\section*{Cost and finite-size error of exchange with $k$-point sampling}

\subsection*{Premises and conventions}

We use Hartree atomic units, in which two electrons at distance $s$ interact through $1/s$. The unit cell has volume $\Omega$ and reciprocal lattice vectors $\mathbf G$. A uniform, $\Gamma$-centred mesh of $N_k$ points $\mathbf k$ amounts to periodic boundary conditions on a supercell of volume $V=N_k\Omega$. The supercell has lattice vectors $\mathbf R$, the shortest nonzero one of length $L_{\min}$, and reciprocal lattice vectors $\mathbf Q=\mathbf k-\mathbf k'+\mathbf G$. The results hold under four premises.

\begin{enumerate}
\item There are $n$ doubly occupied bands at every $\mathbf k$. The orbitals are $\psi_{i\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{i\mathbf k}/\sqrt{N_k}$, with cell-periodic $u_{i\mathbf k}$ that are orthonormal over $\Omega$ at each $\mathbf k$.
\item The same Bloch functions are used on every mesh, so the error studied is that of the sum over the mesh.
\item The crystal is an insulator, in the sense that its one-spin density matrix $\gamma(\mathbf r,\mathbf r')$ is bounded by a constant times $e^{-|\mathbf r-\mathbf r'|/\xi}$ for some length $\xi$.
\item Products of two $u$'s are resolved on a grid of $N_G$ points per cell. A fast Fourier transform (FFT) on $m$ points costs $Cm\ln m$ operations, and no symmetry between orbital pairs is used.
\end{enumerate}

The Fourier coefficient of the Coulomb interaction diverges at $\mathbf Q=0$. Omitting that term defines the periodic interaction
\begin{equation}
\phi(\mathbf s)=\sum_{\mathbf Q}w(\mathbf Q)\,e^{i\mathbf Q\cdot\mathbf s},\qquad
w(\mathbf Q\neq0)=\frac{4\pi}{VQ^2},\qquad w(0)=0 .
\label{eq:phi}
\end{equation}
With the mesh density matrix $\gamma_N(\mathbf r,\mathbf r')=\sum_{j\mathbf k'}\psi_{j\mathbf k'}(\mathbf r)\psi^*_{j\mathbf k'}(\mathbf r')$, summed over occupied orbitals, the exchange operator is
\begin{equation}
(K\psi)(\mathbf r)=-\int_V\gamma_N(\mathbf r,\mathbf r')\,\phi(\mathbf r-\mathbf r')\,\psi(\mathbf r')\,d^3r' .
\label{eq:K}
\end{equation}
The exchange energy is half the sum of $\langle K\rangle$ over occupied spin orbitals. The two spins cancel the half, and the supercell holds $2nN_k$ electrons, so the energy per electron is
\begin{equation}
e_x=\frac{1}{2nN_k}\sum_{i\mathbf k}^{\mathrm{occ}}\langle\psi_{i\mathbf k}|K|\psi_{i\mathbf k}\rangle .
\label{eq:ex}
\end{equation}

\subsection*{Operation count}

The product of two orbitals is a plane wave of wave vector $\mathbf q=\mathbf k-\mathbf k'$ times a cell-periodic function:
\begin{equation}
\psi^*_{j\mathbf k'}\psi_{i\mathbf k}=\frac1V\sum_{\mathbf G}p_{j\mathbf k',i\mathbf k}(\mathbf G)\,e^{i(\mathbf q+\mathbf G)\cdot\mathbf r},\qquad
p_{j\mathbf k',i\mathbf k}(\mathbf G)=\int_\Omega u^*_{j\mathbf k'}u_{i\mathbf k}\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r .
\label{eq:pair}
\end{equation}
This is conservation of crystal momentum: of the $N_kN_G$ Fourier components on the supercell grid, a given pair occupies the $N_G$ that belong to its own $\mathbf q$. Convolution with $\phi$ multiplies each component by $Vw(\mathbf q+\mathbf G)$. Multiplication by $\psi_{j\mathbf k'}$ then restores the wave vector $\mathbf k$, and Eq.~\eqref{eq:K} becomes
\begin{equation}
K\psi_{i\mathbf k}=-\frac{e^{i\mathbf k\cdot\mathbf r}}{\sqrt{N_k}}\sum_{j\mathbf k'}^{\mathrm{occ}}u_{j\mathbf k'}(\mathbf r)\sum_{\mathbf G}w(\mathbf q+\mathbf G)\,p_{j\mathbf k',i\mathbf k}(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r} .
\label{eq:Kk}
\end{equation}
Projecting on $\psi_{i\mathbf k}$ supplies the complex conjugate of $p$, so that
\begin{equation}
e_x=-\frac{1}{2nN_k}\sum_{i\mathbf k,\,j\mathbf k'}^{\mathrm{occ}}\sum_{\mathbf G}w(\mathbf q+\mathbf G)\,|p_{j\mathbf k',i\mathbf k}(\mathbf G)|^2 .
\label{eq:exk}
\end{equation}

Each pair in Eq.~\eqref{eq:Kk} needs one FFT to obtain $p$, one FFT to return to real space, and pointwise products of order $N_G$. Applying $K$ to all occupied orbitals involves $n^2N_k^2$ pairs, hence $2n^2N_k^2$ FFTs of size $N_G$. A $\Gamma$-point calculation of the equivalent supercell has $nN_k$ orbitals and therefore the same number of pairs, but it transforms each pair on $N_kN_G$ points. The two FFT costs are
\begin{equation}
W_k=2Cn^2N_k^2N_G\ln N_G,\qquad
W_\Gamma=2Cn^2N_k^3N_G\ln(N_kN_G),
\label{eq:cost}
\end{equation}
and their ratio is $W_\Gamma/W_k=N_k(1+\ln N_k/\ln N_G)$.

\subsection*{The error as an average over the exchange hole}

Define the cell-averaged exchange hole of the infinite crystal and its Fourier transform,
\begin{equation}
h(\mathbf s)=\frac1n\int_\Omega|\gamma(\mathbf r,\mathbf r+\mathbf s)|^2\,d^3r,\qquad
S(\mathbf Q)=\int h(\mathbf s)\,e^{i\mathbf Q\cdot\mathbf s}\,d^3s .
\end{equation}
Because $\gamma$ is a projector, $\int h\,d^3s=n^{-1}\int_\Omega\gamma(\mathbf r,\mathbf r)\,d^3r=1$. Hermiticity and lattice periodicity make $h$ even, and the third premise makes it decay exponentially. From here on, angle brackets around a function of $\mathbf s$ denote its average with weight $h$.

Inserting Eq.~\eqref{eq:K} into Eq.~\eqref{eq:ex}, and noting that all $N_k$ cells contribute equally, gives
\begin{equation}
e_x=-\frac{1}{2n}\int_\Omega d^3r\int_Vd^3s\,|\gamma_N(\mathbf r,\mathbf r+\mathbf s)|^2\,\phi(\mathbf s).
\end{equation}
The matrix $\gamma$ is a Brillouin-zone average, and $\gamma_N$ samples the same integrand on the mesh. Poisson summation therefore gives $\gamma_N(\mathbf r,\mathbf r')=\sum_{\mathbf R}\gamma(\mathbf r,\mathbf r'+\mathbf R)$. In the square of this sum, a cross term with $\mathbf R\neq\mathbf R'$ has $|\mathbf s+\mathbf R|+|\mathbf s+\mathbf R'|\ge L_{\min}$, so it is exponentially small in $L_{\min}/\xi$. We drop such terms throughout. Since $\phi$ is periodic, the diagonal terms extend the $\mathbf s$ integral to all space:
\begin{equation}
e_x=-\frac12\langle\phi\rangle=-\frac12\sum_{\mathbf Q}w(\mathbf Q)\,S(\mathbf Q).
\label{eq:S}
\end{equation}
The infinite crystal has $e_x^\infty=-\frac12\langle1/s\rangle$. The finite-size error is thus
\begin{equation}
\Delta=e_x-e_x^\infty=-\tfrac12\langle f\rangle,\qquad f(\mathbf s)=\phi(\mathbf s)-\frac1s .
\label{eq:Delta}
\end{equation}

\subsection*{Expansion in the supercell size}

Equation~\eqref{eq:phi} implies $-\nabla^2\phi=4\pi[\sum_{\mathbf R}\delta(\mathbf s-\mathbf R)-1/V]$. Subtracting $1/s$ removes the source at the origin, so $f$ is analytic for $s<L_{\min}$ and obeys $\nabla^2f=4\pi/V$ there. It is also even, which leaves the Taylor series
\begin{equation}
f(\mathbf s)=-v_M+\frac12\sum_{\alpha\beta}M_{\alpha\beta}s_\alpha s_\beta+O(s^4),\qquad \operatorname{tr}M=\frac{4\pi}{V}.
\label{eq:taylor}
\end{equation}
This defines the Madelung constant $v_M=-f(0)$ and its sign.

To evaluate $v_M$, split $1/s$ into $\operatorname{erfc}(\eta s)/s$ and $\operatorname{erf}(\eta s)/s$ with any $\eta>0$, following Ewald. Sum the first part over $\mathbf R$ and subtract its mean, $\pi/(\eta^2V)$, because $\phi$ has zero mean. Sum the second part over $\mathbf Q\neq0$. With $[\operatorname{erfc}(\eta s)-1]/s\to-2\eta/\sqrt\pi$ as $s\to0$, this gives
\begin{equation}
v_M=\frac{2\eta}{\sqrt\pi}+\frac{\pi}{\eta^2V}-\sum_{\mathbf R\neq0}\frac{\operatorname{erfc}(\eta R)}{R}-\frac{4\pi}{V}\sum_{\mathbf Q\neq0}\frac{e^{-Q^2/4\eta^2}}{Q^2}.
\label{eq:ewald}
\end{equation}
For a simple cubic supercell of side $L$ the sums yield $v_M=2.8373/L$.

Now dilate the supercell by a factor $\lambda$ at fixed shape. By Eq.~\eqref{eq:phi}, $f(\mathbf s)$ turns into $f(\mathbf s/\lambda)/\lambda$. Hence $v_M$ scales as $\lambda^{-1}$, $M$ as $\lambda^{-3}$, and the quartic coefficients as $\lambda^{-5}$. The region $s>L_{\min}/2$ makes an exponentially small contribution to Eq.~\eqref{eq:Delta}, since $h$ decays exponentially and the singularities of $f$ are integrable. We may therefore average Eq.~\eqref{eq:taylor} term by term:
\begin{equation}
\Delta=\frac{v_M}{2}-\frac14\sum_{\alpha\beta}M_{\alpha\beta}\langle s_\alpha s_\beta\rangle+O(\lambda^{-5}).
\label{eq:error}
\end{equation}
Refining the mesh equally in all three directions is such a dilation, with $N_k\propto\lambda^3$. Omitting the $\mathbf q+\mathbf G=0$ term then leaves an error of order $N_k^{-1/3}$ for any shape with $v_M\neq0$.

\subsection*{The Madelung correction}

The correction replaces $w(0)=0$ by $w(0)=v_M$, which adds $v_M$ to $\phi$ and cancels the constant in Eq.~\eqref{eq:taylor}. Distinct mesh points do not differ by a reciprocal lattice vector, so $\mathbf q+\mathbf G=0$ requires $\mathbf k'=\mathbf k$ and $\mathbf G=0$. There orthonormality gives $p_{j\mathbf k,i\mathbf k}(0)=\delta_{ij}$. The new term in Eq.~\eqref{eq:Kk} is $-v_M\psi_{i\mathbf k}$ for an occupied band $i$ and zero for an empty one. In Eq.~\eqref{eq:exk} it adds $nN_k$ equal terms. With $P$ the projector on the occupied space,
\begin{equation}
K\to K-v_MP,\qquad e_x\to e_x-\frac{v_M}{2}.
\label{eq:shift}
\end{equation}
A self-consistent Fock operator commutes with $P$, so its orbitals are unchanged. Occupied levels shift by $-v_M$ and empty levels stay in place.

The corrected energy error $\Delta_M=\Delta-v_M/2$ starts with the second term of Eq.~\eqref{eq:error}, and is $O(1/N_k)$ under equal refinement in all three directions. For a simple cubic supercell, symmetry and the trace condition give $M_{\alpha\beta}=\frac{4\pi}{3}\,\delta_{\alpha\beta}/V$, so
\begin{equation}
\Delta_M=-\frac{\pi\langle s^2\rangle}{3N_k\Omega}+O(N_k^{-5/3}).
\label{eq:cubic}
\end{equation}

\subsection*{A monolayer in an anisotropic supercell}

Take one layer in a hexagonal cell of lattice constant $a$ and height $c$, with a hole that does not depend on $c$. An $N\times N\times1$ mesh has $N_k=N^2$ and gives a supercell of side $L=Na$, area $A=\frac{\sqrt{3}}{2}L^2$ and volume $V=Ac$. Raising $N$ at fixed $c$ changes the shape of the supercell, so we need $f$ as a function of both lengths. We take $L\ge c$ and write $\mathbf s=(\boldsymbol\rho,z)$.

Group the terms of Eq.~\eqref{eq:phi} by $Q_z=2\pi m/c$. For $m\neq0$, the inverse two-dimensional Fourier transform of $4\pi/(Q_\parallel^2+Q_z^2)$ is $2K_0(|Q_z|\rho)$, with $K_0$ the modified Bessel function. Poisson summation in the plane gives
\begin{equation}
\phi=\frac{g(\boldsymbol\rho)}{c}+\frac4c\sum_{\mathbf R_\parallel}\sum_{m\ge1}K_0\!\left(\frac{2\pi m|\boldsymbol\rho-\mathbf R_\parallel|}{c}\right)\cos\frac{2\pi mz}{c}.
\label{eq:lines}
\end{equation}
The $m=0$ part $g$ has zero mean and obeys $-\nabla^2g=4\pi[\sum\delta(\boldsymbol\rho-\mathbf R_\parallel)-1/A]$. Near the origin it consists of a logarithm, the particular solution $\pi\rho^2/A$ and a harmonic function. Sixfold symmetry removes the harmonic terms of degrees one to five, leaving
\begin{equation}
g=-2\ln\frac{\kappa\rho}{L}+\frac{\pi\rho^2}{A}+O(\rho^6/L^6).
\end{equation}
Kronecker's limit formula for the hexagonal lattice fixes the constant in terms of the gamma function: $\kappa=3^{1/4}\,\Gamma(1/3)^3/(2\pi)=4.0271$.

The $\mathbf R_\parallel=0$ term of Eq.~\eqref{eq:lines} follows from the Poisson summation formula for a chain of unit charges, with Euler's constant $\gamma_{\mathrm E}$:
\begin{equation}
\frac4c\sum_{m\ge1}K_0\!\left(\frac{2\pi m\rho}{c}\right)\cos\frac{2\pi mz}{c}
=\frac1s+\frac2c\left(\ln\frac{\rho}{2c}+\gamma_{\mathrm E}\right)+\sum_{m\neq0}\left(\frac{1}{|\mathbf s-mc\,\hat{\mathbf z}|}-\frac{1}{|m|c}\right).
\end{equation}
In the Legendre expansion of the last sum, each pair $\pm m$ contributes $(2z^2-\rho^2)/(|m|c)^3$ at second order, and the sum over pairs produces the Riemann zeta value $\zeta(3)$. The term in $\ln\rho$ cancels against that of $g/c$. Collecting the constants of $f$ gives
\begin{equation}
v_M=\frac2c\left(\ln\frac{2\kappa c}{L}-\gamma_{\mathrm E}\right)-\frac4c\sum_{\mathbf R_\parallel\neq0}\sum_{m\ge1}K_0\!\left(\frac{2\pi mR_\parallel}{c}\right).
\label{eq:vslab}
\end{equation}
Apart from the Bessel terms with $\mathbf R_\parallel\neq0$, which decay as $e^{-2\pi L/c}$, the quadratic part of $f$ is $\pi\rho^2/V+\zeta(3)(2z^2-\rho^2)/c^3$. Equation~\eqref{eq:Delta} then gives
\begin{equation}
\Delta_M=-\frac{\pi\langle\rho^2\rangle}{2N_k\Omega}-\frac{\zeta(3)\,[2\langle z^2\rangle-\langle\rho^2\rangle]}{2c^3}+O(c^{-5})+O(c^{-3}e^{-2\pi L/c}).
\label{eq:slab}
\end{equation}

Three consequences follow.
\begin{enumerate}
\item At fixed $c$ the uncorrected error diverges as $-(\ln N)/c$. The first term of Eq.~\eqref{eq:vslab} changes sign at $L/c=2\kappa e^{-\gamma_{\mathrm E}}=4.52$, and in flatter supercells the correction raises the occupied levels.
\item The correction removes the divergence and leaves a $1/N_k$ term plus a term in $c^{-3}$ that is independent of the mesh. The latter comes from the quadrupole moment of the hole in the field of the chain of images along $z$.
\item Raising $c$ in proportion to $N$ keeps the shape fixed, with $N_k\propto\lambda^2$. Then $v_M\propto N_k^{-1/2}$ and $\Delta_M=O(N_k^{-3/2})$. At fixed grid spacing $N_G\propto c$, so $W_k$ grows as $N_k^{5/2}\ln N_k$.
\end{enumerate}

\subsection*{Illustration: a model h-BN monolayer}

We model an h-BN monolayer with an assumed lattice constant $a=0.25$~nm, an assumed $n=4$ occupied bands and an assumed Gaussian hole. Its assumed standard deviations are $\sigma_\parallel=0.1$~nm along each in-plane axis and $\sigma_z=0.07$~nm. All numbers below belong to this model. It has $\langle\rho^2\rangle=2\sigma_\parallel^2$, $\langle z^2\rangle=\sigma_z^2$ and $S=\exp[-(\sigma_\parallel^2Q_\parallel^2+\sigma_z^2Q_z^2)/2]$. Integrating first over $Q$ and then over $\mu=Q_z/Q$ gives
\begin{equation}
e_x^\infty=-\frac12\int\frac{d^3Q}{(2\pi)^3}\frac{4\pi S}{Q^2}
=-\frac{1}{\sqrt{2\pi}}\int_0^1\frac{d\mu}{\sqrt{\sigma_\parallel^2-(\sigma_\parallel^2-\sigma_z^2)\mu^2}}
=-\frac{\arccos(\sigma_z/\sigma_\parallel)}{\sqrt{2\pi(\sigma_\parallel^2-\sigma_z^2)}},
\end{equation}
which is $-6.40$~eV per electron. In the table, $v_M$ comes from Eq.~\eqref{eq:vslab}, and $\Delta$ and $\Delta_M$ come from the lattice sum in Eq.~\eqref{eq:S}. The last column holds the two explicit terms of Eq.~\eqref{eq:slab}.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$N$ & $c$ (nm) & $v_M$ (eV) & $\Delta$ (eV) & $\Delta_M$ (meV) & Eq.~\eqref{eq:slab} (meV)\\
\hline
6 & 1 & $3.18$ & $1.57$ & $-14.6$ & $-14.4$\\
12 & 1 & $1.18$ & $0.594$ & $2.91$ & $3.02$\\
24 & 1 & $-0.814$ & $-0.400$ & $7.26$ & $7.38$\\
12 & 2 & $1.59$ & $0.792$ & $-1.81$ & $-1.80$\\
24 & 4 & $0.794$ & $0.397$ & $-0.226$ & $-0.225$\\
\hline
\end{tabular}
\end{center}

The last two columns agree within 5 percent. In the first three rows, each doubling of $N$ lowers $\Delta$ by about $(\ln2)/c$, or $0.998$~eV, and the second doubling carries it through zero. The corrected error meanwhile rises towards a limit whose leading term is $8.83$~meV. The first, fourth and fifth rows share one shape: each doubling halves $v_M$, and $\Delta_M$ falls by factors of $8.05$ and $8.01$, close to the 8 of the $\lambda^{-3}$ law.

The mesh size $N$ is varied continuously in the plot, which shows the two explicit terms of Eq.~\eqref{eq:slab} at fixed height $c=1$~nm and at fixed shape $L/c=1.5$, with the tabulated lattice sums for $\Delta_M$ as points. At fixed height the corrected error passes through zero and approaches the quadrupole term of $8.83$~meV, so beyond the crossing a finer mesh makes the energy worse. At fixed shape it tends to zero as $N^{-3}$.

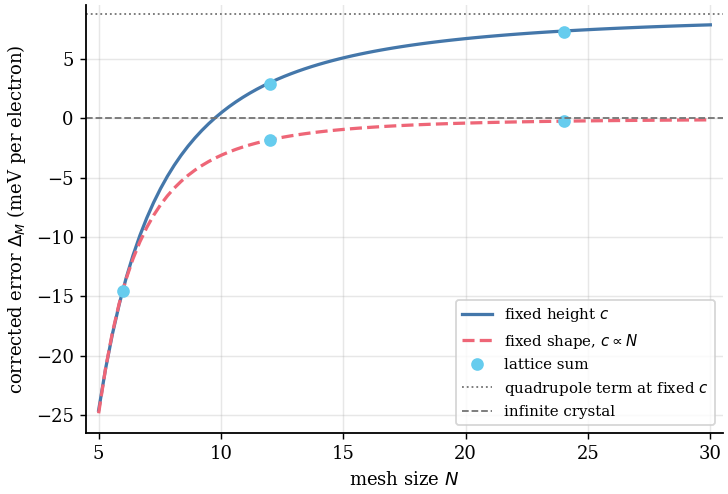

For the third row, with $N_k=576$ and an assumed grid of $N_G=32000$ points, one application of $K$ to all occupied orbitals takes 10.6 million FFTs. By Eq.~\eqref{eq:cost}, the equivalent $\Gamma$-point supercell costs 929 times as much for the same exchange energy.